A spectrometer can measure how hard it is for atoms to move through a crystal. Heat a thin quantum well, modelled here with values close to those of SiGe in silicon, and its atoms mix with the surroundings. The light it emits then shifts to higher energy: the blue shift. For a given well, this model makes the shift depend only on the product $Dt$, where $D$ is the diffusion coefficient and $t$ the annealing time. Equal shift therefore means equal $Dt$.

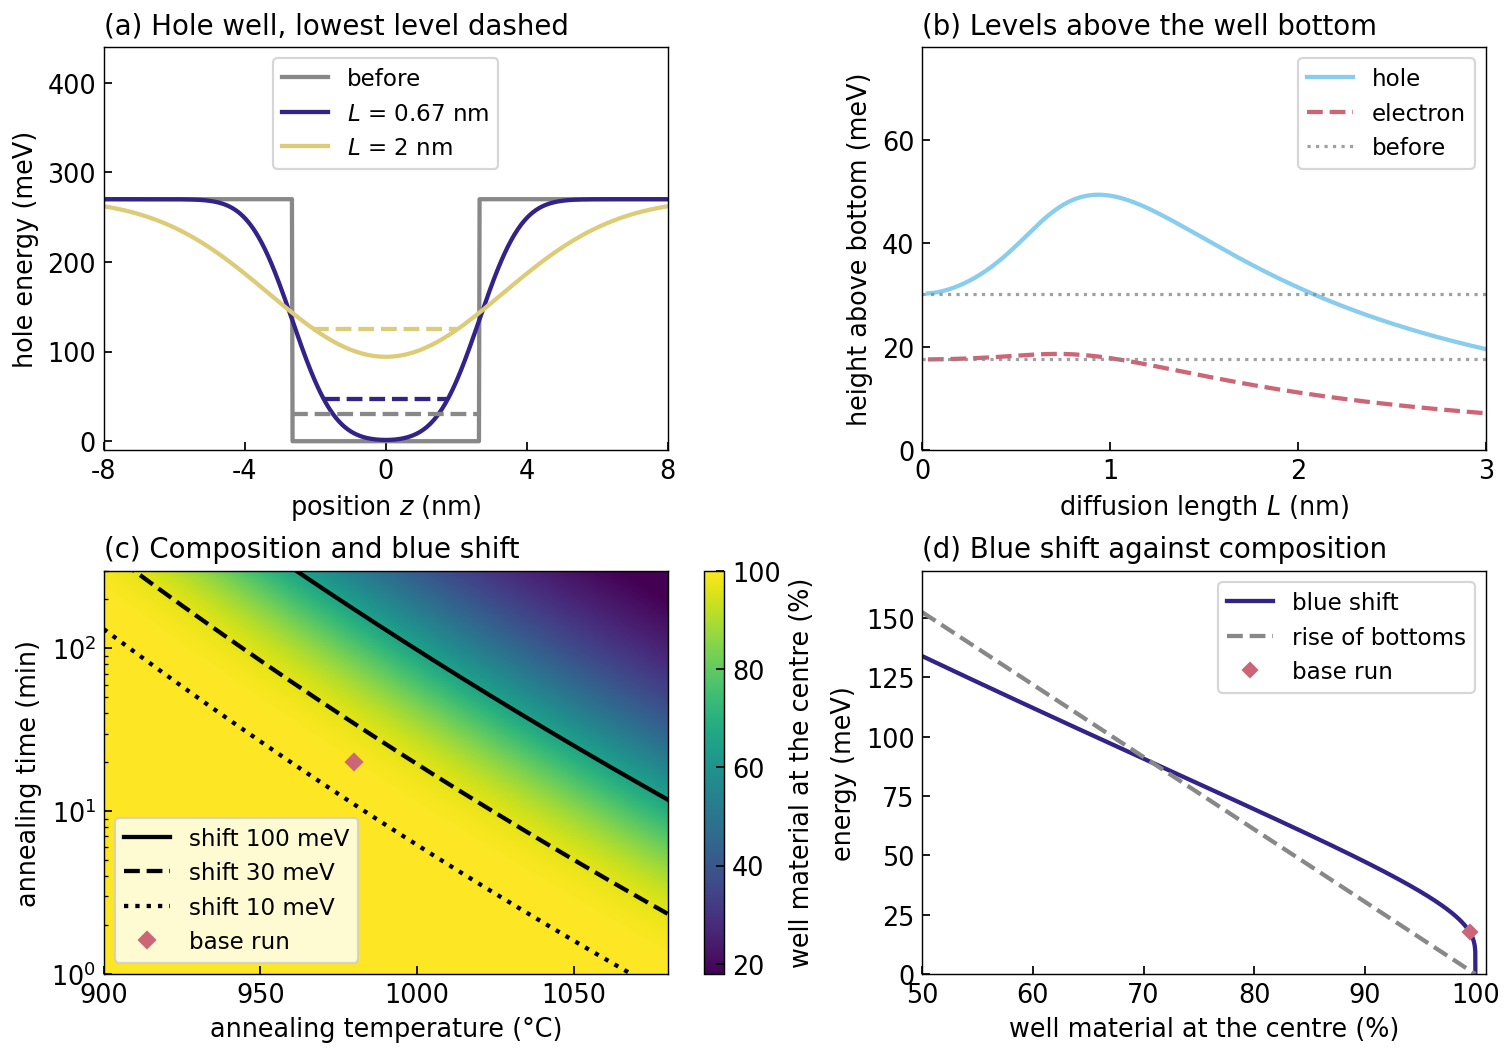

In panel (c), follow the dashed line, where the shift is always 30 meV. At 950 °C it takes about 85 min. Read the time at 1050 °C and divide: the hotter anneal is about 17 times faster, so $D$ is 17 times larger.

With $D \propto e^{-E/k_BT}$, where $E$ is the energy barrier for diffusion, $k_B$ Boltzmann's constant and $T$ the temperature in kelvin (1223 K and 1323 K):

$$E=\frac{k_B\ln 17}{1/T_1-1/T_2}\approx\frac{8.62\times10^{-5}\times2.83}{6.18\times10^{-5}}\ \text{eV}\approx3.9\ \text{eV}$$

A 10% reading error in each time can change the ratio by about 20%, and $E$ by about 0.3 eV. The model was given 3.93 eV. A shift of hundredths of an electronvolt has revealed a barrier over a hundred times larger.